\section*{Pairing of Lyapunov exponents and the prediction horizon of the Verlet method}

\subsection*{Problem}

A classical system is integrated with the velocity Verlet method.

(a) Write the tangent map of one step as a product of shears and show that it is symplectic.

(b) Show that the Lyapunov exponents come in pairs $+\lambda$, $-\lambda$.

(c) Find the time at which a single small error reaches a tolerance $D$.

(d) Include the truncation and rounding errors made at every step.

(e) Find the cost of doubling the horizon by reducing the step, and the limit set by rounding.

(f) Evaluate the results for a model of molten silicon.

\subsection*{Premises and conventions}

\textbf{P1.} The state is $z=(q,p)$, with $n$ coordinates and $n$ momenta, and the Hamiltonian is
\begin{equation}
H=\tfrac12\,p^{T}M^{-1}p+U(q).
\end{equation}
The mass matrix $M$ is constant and diagonal, with positive entries $m_i$. The potential has continuous, bounded derivatives up to fourth order in the region visited. The force is $F=-\nabla U$. The Hessian $W$, with entries $W_{ij}=\partial^2U/\partial q_i\partial q_j$, is symmetric because the second derivatives are continuous.

\textbf{P2.} The step $h$ is constant and no thermostat acts. One step $z'=\Phi_h(z)$ consists of a half kick, a drift and a half kick:
\begin{equation}\label{eq:verlet}
\tilde p=p+\frac h2F(q),\qquad q'=q+hM^{-1}\tilde p,\qquad p'=\tilde p+\frac h2F(q').
\end{equation}
After $N$ steps the time is $t=Nh$. The tangent map of a step is $J=\partial z'/\partial z$.

\textbf{P3.} The orbit is typical of an ergodic invariant probability measure of $\Phi_h$ for which $\ln\|J\|$ is integrable, so that Oseledets's theorem applies. The largest Lyapunov exponent is positive.

\textbf{P4.} Errors up to the size $D$ are propagated by the tangent map; terms of second order in the error are dropped. The size of an error $\varepsilon=(\delta q,\delta p)$ is the length
\begin{equation}\label{eq:norm}
\|\varepsilon\|=\left[\frac1n\sum_{i=1}^{n}\left(\delta q_i^2+\frac{\delta p_i^2}{m_i^2\omega^2}\right)\right]^{1/2},
\end{equation}
where $\omega$ is a fixed reference angular frequency. The letter $e$ denotes the size of an error, and the exponential function is written $\exp$.

\subsection*{(a) The tangent map is a symplectic product of shears}

Differentiate the three stages of \eqref{eq:verlet}. With $\delta F=-W\delta q$, $W=W(q)$ and $W'=W(q')$,
\begin{equation}
\delta\tilde p=\delta p-\frac h2W\delta q,\qquad
\delta q'=\delta q+hM^{-1}\delta\tilde p,\qquad
\delta p'=\delta\tilde p-\frac h2W'\delta q'.
\end{equation}
Each stage leaves one half of the vector unchanged and adds a linear function of that half to the other, which makes it a shear. With $I$ the $n\times n$ unit matrix,
\begin{equation}\label{eq:shears}
J=K(W')\,L\,K(W),\qquad
K(W)=\begin{pmatrix}I&0\\-\frac h2W&I\end{pmatrix},\qquad
L=\begin{pmatrix}I&hM^{-1}\\0&I\end{pmatrix}.
\end{equation}
The two kicks are built from the Hessian and the drift from the inverse masses. Multiplying out gives
\begin{equation}\label{eq:J}
J=\begin{pmatrix}
I-\frac{h^2}{2}M^{-1}W&hM^{-1}\\[4pt]
-\frac h2(W+W')+\frac{h^3}{4}W'M^{-1}W&I-\frac{h^2}{2}W'M^{-1}
\end{pmatrix}.
\end{equation}

A matrix $S$ is called symplectic if
\begin{equation}\label{eq:sympl}
S^T\Omega S=\Omega,\qquad \Omega=\begin{pmatrix}0&I\\-I&0\end{pmatrix},\qquad \Omega^{-1}=-\Omega.
\end{equation}
For a lower shear with block $X$ and an upper shear with block $Y$, block multiplication gives
\begin{equation}
\begin{pmatrix}I&X^T\\0&I\end{pmatrix}\Omega\begin{pmatrix}I&0\\X&I\end{pmatrix}
=\begin{pmatrix}X-X^T&I\\-I&0\end{pmatrix},
\end{equation}
\begin{equation}
\begin{pmatrix}I&0\\Y^T&I\end{pmatrix}\Omega\begin{pmatrix}I&Y\\0&I\end{pmatrix}
=\begin{pmatrix}0&I\\-I&Y^T-Y\end{pmatrix}.
\end{equation}
A shear is therefore symplectic when its block is symmetric. By P1 both $X=-hW/2$ and $Y=hM^{-1}$ are symmetric. A product of two symplectic matrices is symplectic, because
\begin{equation}\label{eq:product}
(S_1S_2)^T\Omega\,(S_1S_2)=S_2^T\left(S_1^T\Omega S_1\right)S_2=S_2^T\Omega S_2=\Omega.
\end{equation}
Hence
\begin{equation}
J^T\Omega J=\Omega,\qquad \det J=1,
\end{equation}
where the determinant follows because each shear is triangular with unit diagonal. No expansion in $h$ was made, so both statements hold for every step size.

\subsection*{(b) The exponents come in pairs}

Let $J_k$ be the tangent map of the step that starts at $z_k$. By the chain rule an error present at step $k$ is carried to step $N$ by
\begin{equation}
P_{N,k}=J_{N-1}J_{N-2}\cdots J_k,
\end{equation}
and $P_{N,N}$ is the unit matrix. Write $P=P_{N,0}$, which is symplectic by \eqref{eq:product}. Inverting $P^T\Omega P=\Omega$ and using $\Omega^{-1}=-\Omega$ gives $P^{-1}\Omega\,(P^T)^{-1}=\Omega$, that is $P\Omega P^T=\Omega$. Thus $P^T$ is symplectic too.

Express $q$ and $p$ as pure numbers in fixed units and form $C=P^TP$. This matrix is symmetric, it is positive definite because $P$ is invertible, and it is symplectic as a product of symplectic matrices. Therefore
\begin{equation}\label{eq:C}
C\,\Omega\,C=\Omega.
\end{equation}
Its eigenvalues are $\sigma_i^2$, where $\sigma_1\ge\dots\ge\sigma_{2n}>0$ are the singular values of $P$. Let $Cu=\sigma^2u$. Applying \eqref{eq:C} to $u$ gives $\sigma^2C\,\Omega u=\Omega u$, or
\begin{equation}
C\,(\Omega u)=\sigma^{-2}\,(\Omega u).
\end{equation}
The invertible matrix $\Omega$ thus maps the eigenspace of $\sigma^2$ into that of $\sigma^{-2}$, and by the same argument the second into the first. The two spaces have equal dimension. Taking reciprocals therefore reproduces the ordered list of singular values in reverse order:
\begin{equation}\label{eq:sigma}
\sigma_i\,\sigma_{2n+1-i}=1.
\end{equation}

The Lyapunov exponents are defined by
\begin{equation}
\lambda_i=\lim_{N\to\infty}\frac{\ln\sigma_i}{Nh},
\end{equation}
and the limits exist by P3. Take the logarithm of \eqref{eq:sigma}, divide by $Nh$ and pass to the limit:
\begin{equation}\label{eq:pair}
\boxed{\;\lambda_i+\lambda_{2n+1-i}=0,\qquad \sum_{i=1}^{2n}\lambda_i=0.\;}
\end{equation}
Since \eqref{eq:sigma} holds for each $N$, the finite-time exponents $\ln\sigma_i/(Nh)$ are paired as well.

The limits do not depend on the units. A fixed invertible change of variables $G$ replaces $P$ by $GPG^{-1}$ and changes each singular value by a factor between $1/\chi$ and $\chi$, where $\chi=\|G\|\,\|G^{-1}\|$. The contribution to an exponent is at most $\ln\chi/(Nh)$, which tends to zero. In particular the norm \eqref{eq:norm} gives the same exponents.

\emph{Check on a parabolic barrier.} For one coordinate and $U=-m\kappa^2q^2/2$, the Hessian is $-m\kappa^2$ everywhere, and \eqref{eq:J} becomes
\begin{equation}
J=\begin{pmatrix}1+\frac12\kappa^2h^2&h/m\\[2pt] m\kappa^2h\left(1+\frac14\kappa^2h^2\right)&1+\frac12\kappa^2h^2\end{pmatrix}.
\end{equation}
The determinant is 1 and the trace exceeds 2, so the eigenvalues are $\exp(\pm\lambda_1h)$ with $2\cosh(\lambda_1h)=2+\kappa^2h^2$. Using $\cosh x=1+2\sinh^2(x/2)$ gives
\begin{equation}
\lambda_1=-\lambda_2=\frac2h\,\mathrm{arsinh}\frac{\kappa h}{2}
=\kappa\left(1-\frac{\kappa^2h^2}{24}+O(h^4)\right).
\end{equation}
The step size shifts the two exponents and leaves their sum at zero.

\subsection*{(c) Horizon for a single error}

Consider two orbits of the same map $\Phi_h$ that start a distance $e=\|\varepsilon_0\|$ apart, and write $\lambda=\lambda_1$ for the largest exponent. By P4 their separation is $\varepsilon_N=P\varepsilon_0$. By Oseledets's theorem every $\varepsilon_0$ outside a proper subspace grows at the rate $\lambda$:
\begin{equation}\label{eq:growth}
\ln\|\varepsilon_N\|=\ln e+\lambda t+o(t).
\end{equation}
Define the horizon $t_H$ as the first time at which $\|\varepsilon_N\|\ge D$. If $e\to0$ at fixed direction, then $t_H\to\infty$, because a finite number of steps amplifies an error by a finite factor. At the crossing step and at the step before it, the left side of \eqref{eq:growth} lies on opposite sides of $\ln D$. Hence $\lambda t_H+o(t_H)=\ln(D/e)$, or
\begin{equation}\label{eq:horizon}
\boxed{\;t_H\simeq\frac1\lambda\ln\frac De,\;}
\end{equation}
in the sense that the ratio of the two sides tends to 1 as $e\to0$.

If the initial state is stored with $d$ decimal digits on a length scale $\ell$, then $e=\ell\,10^{-d}$ and
\begin{equation}\label{eq:digits}
t_H\simeq\frac{d\ln10+\ln(D/\ell)}{\lambda}.
\end{equation}
The horizon grows linearly with the number of digits, by $\ln10/\lambda$ per digit. Doubling it requires the new error $e^2/D$: the ratio $e/D$ has to be squared.

\subsection*{(d) Errors made at every step}

Equation \eqref{eq:digits} compares two orbits of one map. To compare the computed orbit with the solution of Hamilton's equations, the error of each step is needed.

Let $v=M^{-1}p$, and let dots denote time derivatives along the Hamiltonian flow through $z$, so that $\dot F=-Wv$. Taylor's theorem gives for the flow
\begin{equation}
\begin{aligned}
q(h)&=q+hv+\frac{h^2}{2}M^{-1}F+\frac{h^3}{6}M^{-1}\dot F+O(h^4),\\
p(h)&=p+hF+\frac{h^2}{2}\dot F+\frac{h^3}{6}\ddot F+O(h^4).
\end{aligned}
\end{equation}
From \eqref{eq:verlet}, $q'=q+hv+\frac12h^2M^{-1}F$, which differs from $q(h)$ at order $h^3$. It follows that $F(q')=F+h\dot F+\frac12h^2\ddot F+O(h^3)$, and so
\begin{equation}
p'=p+\frac h2\left[F+F(q')\right]=p+hF+\frac{h^2}{2}\dot F+\frac{h^3}{4}\ddot F+O(h^4).
\end{equation}
Subtracting the flow from the Verlet step gives the local truncation error
\begin{equation}\label{eq:local}
\Phi_h(z)-z(h)=h^3\,b(z)+O(h^4),\qquad
b=\left(-\frac16M^{-1}\dot F,\;\frac1{12}\ddot F\right).
\end{equation}

Let $y_k$ be the solution of Hamilton's equations at time $kh$. The computed states obey $z_{k+1}=\Phi_h(z_k)+\rho_k$, where $\rho_k$ is the rounding error of the step. The total error $\varepsilon_k=z_k-y_k$ then satisfies
\begin{equation}
\varepsilon_{k+1}=\left[\Phi_h(z_k)-\Phi_h(y_k)\right]+\left[\Phi_h(y_k)-y_{k+1}\right]+\rho_k.
\end{equation}
By P4 the first bracket is $J_k\varepsilon_k$, and the second is the local error \eqref{eq:local}. One further premise bounds these terms.

\textbf{P5.} The local error is represented by its $h^3$ term, with $\|b(y_k)\|\le c$. The rounding error obeys $\|\rho_k\|\le r=\ell\,10^{-d}$. The growth over every stretch of the orbit obeys
\begin{equation}\label{eq:uniform}
\|P_{N,k}\|\le A\exp[\lambda(N-k)h],\qquad A\ge1.
\end{equation}
The constants $A$, $c$, $r$ and $\lambda$ are taken to be independent of $h$ over the range of steps compared.

The recursion is now $\varepsilon_{k+1}=J_k\varepsilon_k+h^3b(y_k)+\rho_k$. Since $J_NP_{N,k}=P_{N+1,k}$, induction on $N$ gives its solution,
\begin{equation}
\varepsilon_N=P_{N,0}\,\varepsilon_0+\sum_{k=0}^{N-1}P_{N,k+1}\left[h^3b(y_k)+\rho_k\right].
\end{equation}
Put $e_0=\|\varepsilon_0\|$ and $j=N-1-k$. The triangle inequality and \eqref{eq:uniform} give
\begin{equation}\label{eq:bound}
\|\varepsilon_N\|\le A\left[e_0\exp(\lambda t)+(ch^3+r)\sum_{j=0}^{N-1}\exp(\lambda jh)\right].
\end{equation}
The sum is geometric, and $\exp(\lambda h)-1\ge\lambda h$, so
\begin{equation}
\sum_{j=0}^{N-1}\exp(\lambda jh)=\frac{\exp(\lambda t)-1}{\exp(\lambda h)-1}\le\frac{\exp(\lambda t)}{\lambda h}.
\end{equation}
The errors of all steps therefore enter the bound like a single initial error:
\begin{equation}\label{eq:eff}
\|\varepsilon_N\|\le e_{\mathrm{eff}}\exp(\lambda t),\qquad
e_{\mathrm{eff}}=A\left(e_0+\frac{ch^2}{\lambda}+\frac{r}{\lambda h}\right).
\end{equation}
The factor $1/(\lambda h)$ is the number of steps in one Lyapunov time $1/\lambda$. It turns the local order $h^3$ into the global order $h^2$. For $e_{\mathrm{eff}}<D$ the error stays below $D$ at all times before
\begin{equation}\label{eq:tg}
\boxed{\;t_g=\frac1\lambda\ln\frac{D}{e_{\mathrm{eff}}}.\;}
\end{equation}
We call $t_g$ the guaranteed horizon. It has the form of \eqref{eq:horizon}, and under P1--P5 it is a lower bound on the time at which the error reaches $D$.

\subsection*{(e) Cost of doubling the horizon}

Let the computed and the Hamiltonian orbit start from the same state, $e_0=0$, and first set $r=0$. Then
\begin{equation}\label{eq:trunc}
e_{\mathrm{eff}}=\frac{Ach^2}{\lambda},\qquad t_g(h)=\frac1\lambda\ln\frac{D\lambda}{Ach^2}.
\end{equation}
Changing the step from $h_1$ to $h_2$ changes the horizon by
\begin{equation}
t_g(h_2)-t_g(h_1)=\frac2\lambda\ln\frac{h_1}{h_2}.
\end{equation}
Each halving of the step thus adds the same interval, $2\ln2/\lambda$. Write $t_1$ and $e_1$ for the horizon and the effective error at $h_1$. The horizon doubles when the added interval equals $t_1$, that is when
\begin{equation}\label{eq:h2}
\frac{h_2}{h_1}=\exp\left(-\frac{\lambda t_1}{2}\right)=\sqrt{\frac{e_1}{D}}.
\end{equation}

The force at the end of one step is the force at the start of the next, so each step needs one new force evaluation. Measure the cost by the number of steps to the horizon, $N=t_g/h$. The second run is twice as long and has the smaller step, so
\begin{equation}\label{eq:cost}
\boxed{\;\frac{N_2}{N_1}=2\,\frac{h_1}{h_2}=2\exp\left(\frac{\lambda t_1}{2}\right)=2\sqrt{\frac{D}{e_1}}.\;}
\end{equation}
The price of a doubling grows exponentially with the horizon already reached.

Now restore $r>0$. At fixed $h$, adding digits removes the last term of \eqref{eq:eff}, and $t_g$ rises towards the finite value \eqref{eq:trunc}. At fixed $d$, the combination $ch^2+r/h$ is convex for $h>0$, and its derivative $2ch-r/h^2$ vanishes at
\begin{equation}\label{eq:hstar}
h_*=\left(\frac{r}{2c}\right)^{1/3}.
\end{equation}
There $r/h_*=2ch_*^2$, so the smallest effective error is $3Ach_*^2/\lambda$. With $r=\ell\,10^{-d}$, the longest guaranteed horizon is
\begin{equation}\label{eq:tstar}
t_*=\frac1\lambda\ln\frac{D\lambda}{3Ach_*^2}
=\frac1\lambda\left[\frac23\,d\ln10+\ln\frac{D\lambda}{3Ac}+\frac23\ln\frac{2c}{\ell}\right],
\end{equation}
where the last two logarithms are taken in the same unit of time, which cancels in their sum. This horizon is again linear in the number of digits. Each digit adds $2\ln10/(3\lambda)$, two thirds of the gain in \eqref{eq:digits}, provided that the step is reduced according to \eqref{eq:hstar}.

\subsection*{(f) Numerical illustration: a model of molten silicon}

Take atoms of mass $m=28.085$~amu at $T=1800$~K, a first step $h_1=1$~fs, a tolerance $D=0.2$~\AA{} and $d=16$ digits. The assumed parameters of the model are the largest exponent $\lambda=10$~ps$^{-1}$, the angular frequency $\omega=50$~ps$^{-1}$, the prefactor $A=2$ and the rounding scale $\ell=10$~\AA. All results below belong to this model.

We also assume that $c$ equals the size of $b$ for coordinates that oscillate harmonically at the frequency $\omega$ with thermal amplitudes. With $q$ measured from the centre of oscillation, $F=-m\omega^2q$, $\dot F=-m\omega^2v$ and $\ddot F=m\omega^4q$. By \eqref{eq:local} each coordinate contributes
\begin{equation}
b=\left(\frac{\omega^2v}{6},\;\frac{m\omega^4q}{12}\right).
\end{equation}
Equipartition gives $\langle v^2\rangle=v_T^2=k_BT/m$ and $\langle q^2\rangle=v_T^2/\omega^2$. In the norm \eqref{eq:norm},
\begin{equation}
c^2=\frac{\omega^4v_T^2}{36}+\frac{\omega^4v_T^2}{144},\qquad c=\frac{\sqrt5}{12}\,\omega^2v_T.
\end{equation}
Here $v_T=7.30$~\AA/ps and $c=3400$~\AA/ps$^3$.

Equations \eqref{eq:trunc} and \eqref{eq:h2} give the two runs:

\begin{center}
\begin{tabular}{lcc}
 & first run & doubled horizon\\
\hline
step $h$ (fs) & $1$ & $0.0583$\\
effective error (\AA) & $6.80 \times 10^{-4}$ & $2.31 \times 10^{-6}$\\
guaranteed horizon (ps) & $0.568$ & $1.14$\\
steps to the horizon & $568$ & $1.95 \times 10^{4}$\\
\end{tabular}
\end{center}

Halving $h_1$ would add $0.139$~ps to the horizon. Doubling the horizon, with $D/e_1=294$, requires a step smaller by the factor $17.1$, and by \eqref{eq:cost} it multiplies the number of force evaluations by
\begin{equation}
\frac{N_2}{N_1}=34.3.
\end{equation}

The rounding error per step is $r=1.00 \times 10^{-15}$~\AA. At the smaller step the ratio of the rounding term to the truncation term in \eqref{eq:eff} is $r/(ch_2^3)=1.5 \times 10^{-6}$, so setting $r=0$ changes the cost factor by a negligible amount.

Rounding does prevent a second doubling. Equations \eqref{eq:hstar} and \eqref{eq:tstar} give $h_*=5.28 \times 10^{-4}$~fs and $t_*=1.97$~ps, which is shorter than $4t_1=2.27$~ps. No step size guarantees that horizon with $16$ digits. Each further digit adds $0.154$~ps to $t_*$, so a guaranteed horizon of $4t_1$ requires at least $18$ digits.

The guaranteed horizon first rises along the straight line of pure truncation error as the step is reduced, then peaks at $h_*$ and falls as rounding takes over. The figure shows $t_g$ against $h$ on a logarithmic axis for $r=0$ and for $d=14$, $16$ and $18$ digits, with $e_0=0$ and the other parameters of the model held fixed. All three precisions reach $2t_1$ close to the straight line, but only the peak for $18$ digits reaches $4t_1$, and only just.

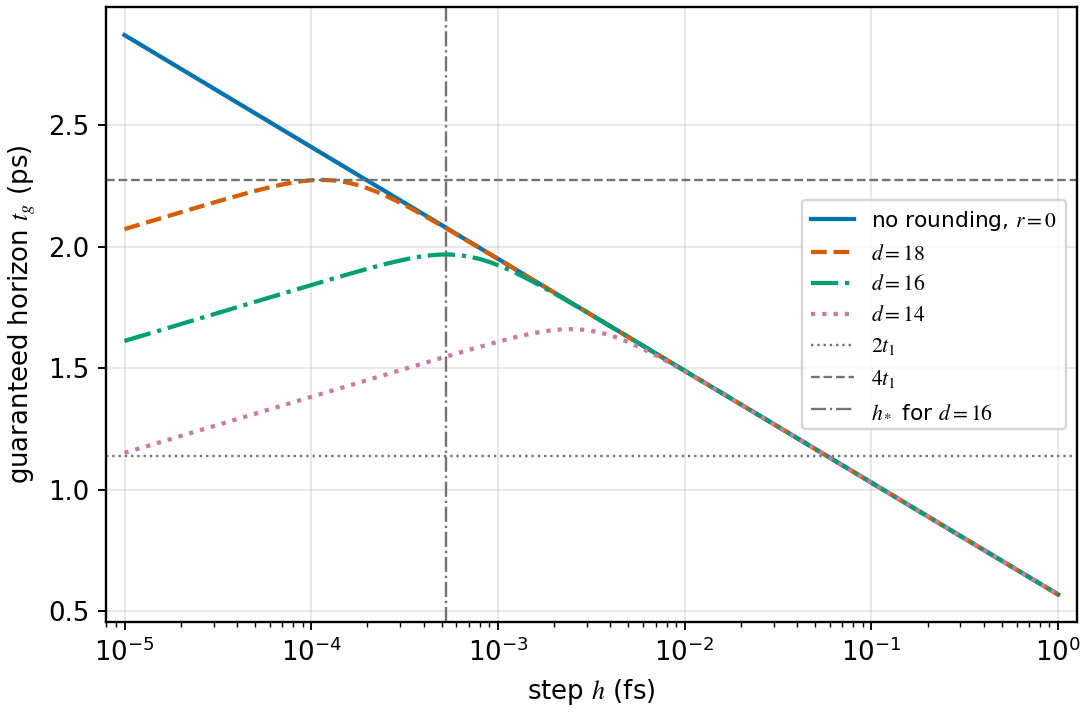

